# Why does a flat bias pulse on a sapphire wafer give a spread of ion energies, and how wide is it?

**Question.** I have a sapphire wafer, 0.4 mm thick, lying on a biased electrode in a hydrogen plasma. The crystal's c axis is normal to the wafer. I apply a negative bias pulse whose flat part lasts 4000 ns. At the start of the flat part the sheath voltage is 400 V, and the ion current density at the wafer is 10 A/m². The electrode voltage is constant during the pulse, so I expected one ion energy. How does charging of the wafer surface change this, and what is the energy distribution of the ions that arrive during the pulse?

---

**Answer.** The electrode voltage is constant, but the voltage across the sheath is not. The ions charge the front surface positively, the voltage across the wafer grows, and the sheath loses the same amount. For a pulse of length $t_p$, ion current density $J$ and wafer capacitance per area $C$, the ion energy falls linearly by

$$\Delta E=\frac{eJt_p}{C},$$

and the distribution is a flat box of this width. The derivation follows.

## Premises and conventions

Here $e>0$ is the elementary charge, and potentials are measured from the plasma edge of the sheath. The sheath voltage $U>0$ is the potential at that edge minus the potential of the wafer's front surface. Time $t=0$ is the start of the flat part of the pulse.

1. The problem is one-dimensional. The wafer, of thickness $d$ and relative permittivity $\varepsilon$, touches the electrode without a gap and does not conduct.
2. The electrode potential is $-V_b$, constant for $0<t<t_p$.
3. The ion current density $J$ at the surface is constant. Each ion carries charge $+e$ and leaves it on the surface. Electron current to the surface and electron emission from it are neglected.
4. The sheath capacitance is neglected against $C$.
5. Ions cross the sheath without collisions, all enter it with the same kinetic energy $E_s$, and cross it in a time so short that $U$ hardly changes meanwhile.
6. The pulse ends before the sheath voltage is used up: $Jt_p/C<U_0$, where $U_0=U(0)$.

## Step 1: charge balance at the surface

Let $x$ run from the electrode at $x=0$ to the front surface at $x=d$ and on into the plasma. The front surface has potential $-U$. There is no free charge inside the wafer, so its field is uniform:

$$E_w=-\frac{(-U)-(-V_b)}{d}=-\frac{V_b-U}{d}.$$

The sheath field at the surface points towards the wafer. Call its magnitude $E_{sh}$, so that its $x$ component is $-E_{sh}$. Gauss's law for a surface charge density $\sigma$ equates $\sigma$ to the jump in electric displacement:

$$\sigma=-\varepsilon_0E_{sh}-\varepsilon\varepsilon_0E_w
= C\,(V_b-U)-\varepsilon_0E_{sh},\qquad C=\frac{\varepsilon\varepsilon_0}{d}.$$

By premise 3, $d\sigma/dt=J$. Since $V_b$ is constant,

$$-C\frac{dU}{dt}-\varepsilon_0\frac{dE_{sh}}{dt}=J.$$

If $E_{sh}$ is a function of $U$, define the differential sheath capacitance per area $C_s=\varepsilon_0\,dE_{sh}/dU$. Then

$$-(C+C_s)\frac{dU}{dt}=J.$$

Premise 4 drops $C_s$, which leaves $dU/dt=-J/C$.

## Step 2: sheath voltage and ion energy

Both $J$ and $C$ are constant, so integration from $0$ to $t$ gives

$$U(t)=U_0-\frac{J}{C}\,t.$$

By premise 5, an ion that arrives at time $t$ has gained $eU(t)$:

$$E(t)=E_0-\frac{eJ}{C}\,t,\qquad E_0=E_s+eU_0.$$

The energy at the end of the pulse is therefore lower than $E_0$ by

$$\boxed{\Delta E=\frac{eJt_p}{C}=\frac{eJt_p\,d}{\varepsilon\varepsilon_0}}$$

The ion mass does not enter. The ions may be any mixture of H⁺, H₂⁺ and H₃⁺, provided that each species meets the premises.

## Step 3: the distribution is a flat box

Let $g(E)\,dE$ be the number of ions per area that arrive during the flat part with energy between $E$ and $E+dE$. In a time $dt$ the surface receives $(J/e)\,dt$ ions per area. The energy decreases strictly with time, so each energy between $E_0-\Delta E$ and $E_0$ belongs to one arrival time, and

$$g(E)=\frac{J/e}{|dE/dt|}=\frac{J/e}{eJ/C}=\frac{C}{e^2}\qquad (E_0-\Delta E<E<E_0),$$

with $g=0$ outside this interval. The height contains neither $E$ nor $J$ nor $t_p$. A larger ion dose per pulse widens the box and leaves its height unchanged. The area confirms the count:

$$\frac{C}{e^2}\,\Delta E=\frac{Jt_p}{e},$$

which is the number of ions per area delivered in the pulse. Divided by this number, the distribution has height $1/\Delta E$.

## Step 4: sheath capacitance, transit time and electron current

A sheath model gives estimates of the sheath capacitance, the transit time and the electron current to the surface. Take the collisionless Child law for one ion species of mass $M$, with $E_s\ll eU$, no electron charge in the sheath and zero field at its plasma edge. Let $\xi$ be the distance from that edge towards the wafer, $s$ the sheath thickness and $v=\sqrt{2eU/M}$ the speed at the surface. Then the potential is $-\psi$, with

$$\psi=U\left(\frac{\xi}{s}\right)^{4/3},\qquad s^2=\frac{4\varepsilon_0Uv}{9J}.$$

**Sheath capacitance.** The surface field is $E_{sh}=4U/(3s)$. At constant $J$, $s\propto U^{3/4}$, so $E_{sh}\propto U^{1/4}$ and

$$C_s=\varepsilon_0\frac{E_{sh}}{4U}=\frac{\varepsilon_0}{3s}.$$

**Transit time.** The ion speed at $\xi$ is $v(\xi/s)^{2/3}$, hence

$$\tau=\int_0^s\frac{d\xi}{v(\xi/s)^{2/3}}=\frac{3s}{v}.$$

**Energy shift from the transit.** In a changing potential, the kinetic energy $K$ of an ion obeys

$$\frac{d}{dt}(K-e\psi)=-e\frac{\partial\psi}{\partial t},$$

where the partial derivative is taken at a fixed distance $y=s-\xi$ from the wafer. Write $\psi=U(1-y/s)^{4/3}$ and use $ds/dU=3s/(4U)$:

$$\frac{\partial\psi}{\partial U}=\left(1-\frac ys\right)^{4/3}+\frac ys\left(1-\frac ys\right)^{1/3}=\left(1-\frac ys\right)^{1/3}=\left(\frac{\xi}{s}\right)^{1/3}.$$

With $dU/dt=-J/C$, the right side of the energy equation becomes $e(J/C)(\xi/s)^{1/3}$. To first order in the rate of change, it can be integrated along the steady path:

$$\delta E=\frac{eJ}{C}\int_0^s\left(\frac{\xi}{s}\right)^{1/3}\frac{d\xi}{v(\xi/s)^{2/3}}=\frac{eJ}{C}\,\frac{\tau}{2}.$$

An ion thus arrives with the energy that belongs to the sheath voltage half a transit time earlier. This holds for ions that make their whole crossing during the flat part. Those arriving in the first transit time were already in the sheath when the flat part began. At constant $J$ they are a fraction $\tau/t_p$ of all ions in the pulse.

**Electron current.** Let the electrons at the sheath edge be Maxwellian with temperature $T_e$ and have the same density as the ions there. Let the ions enter at the Bohm speed $\sqrt{k_BT_e/M}$, so $E_s=k_BT_e/2$. Electrons reach the surface if their energy of motion towards it exceeds $eU$. Their one-sided flux, divided by the ion flux, gives the ratio of current magnitudes

$$\frac{J_e}{J}=\sqrt{\frac{M}{2\pi m_e}}\;e^{-eU/k_BT_e}.$$

It is largest at the end of the pulse, when $U$ is smallest.

## Your wafer in numbers

The field is along the c axis, so the permittivity needed is the one parallel to c. The compiled static value is $\varepsilon=$ 11.614 (Megan Stokey, 2021), taken to apply on the time scale of the pulse. With the thickness of 0.4 mm,

$$C=\frac{\varepsilon\varepsilon_0}{d}$$

is 2.57 × 10⁻⁷ F/m². At 10 A/m² the sheath voltage falls at 0.0389 V/ns. Over 4000 ns the energy spread is

**ΔE = 155.6 eV.**

The sheath voltage goes from 400 V to 244.4 V. For an assumed electron temperature $k_BT_e$ of 3 eV, the entry energy is 1.50 eV. The box then extends from 245.9 eV to 401.5 eV. Its height is 1.60 × 10¹² ions per m² and eV.

The ion energy falls along a straight line from the same starting value for all three wafer thicknesses, and it falls faster for a thicker wafer. The lines show $E(t)$ during the flat part of the pulse for sapphire 0.2 mm, 0.4 mm and 0.8 mm thick, with the ion current density held at 10 A/m², the starting sheath voltage at 400 V and $k_BT_e$ at 3 eV. The total drop of each line is the width $\Delta E$ of its box.

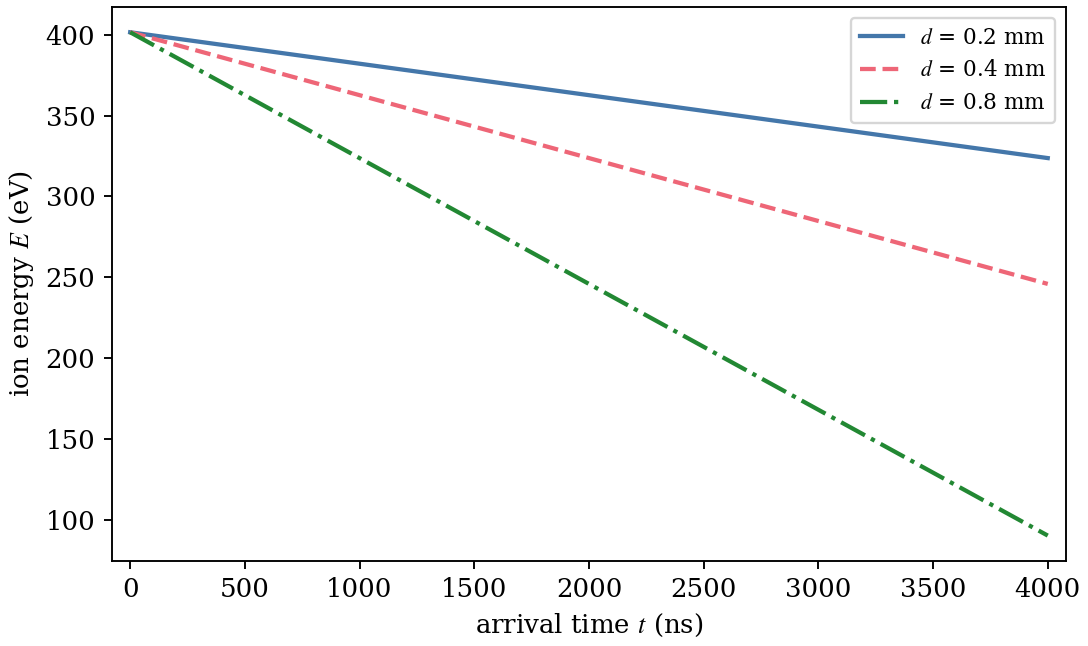

For the checks of Step 4, let all ions be H₃⁺ with a mass of 3.023 amu, a further assumption of the model:

| Quantity | Value |
|---|---|
| Sheath thickness at the start | 5.02 mm |
| Largest $C_s/C$ during the pulse | 0.0033 |
| Width with the sheath capacitance kept | 155.2 eV |
| Transit time $\tau$ at the start | 94.2 ns |
| Fraction of ions arriving in the first transit time | 0.024 |
| Transit shift $\delta E$ at the starting voltage | 1.8 eV |
| Transit shift $\delta E$ at the final voltage | 1.6 eV |
| $J_e/J$ at the end | 1.2 × 10⁻³⁴ |

The width with the sheath capacitance kept comes from the charge balance of Step 1 integrated over the pulse,

$$Jt_p=C\,(U_0-U_1)+\varepsilon_0\left[E_{sh}(U_0)-E_{sh}(U_1)\right],$$

solved for the final voltage $U_1$. Keeping the sheath capacitance changes the width by less than a fiftieth of the spread. The transit shift of ions that make their whole crossing during the flat part is also less than a fiftieth of the spread. The energies of the ions arriving in the first transit time are not calculated here. Under the premises above, with the electrode voltage constant, the ions arrive in a box 155.6 eV wide.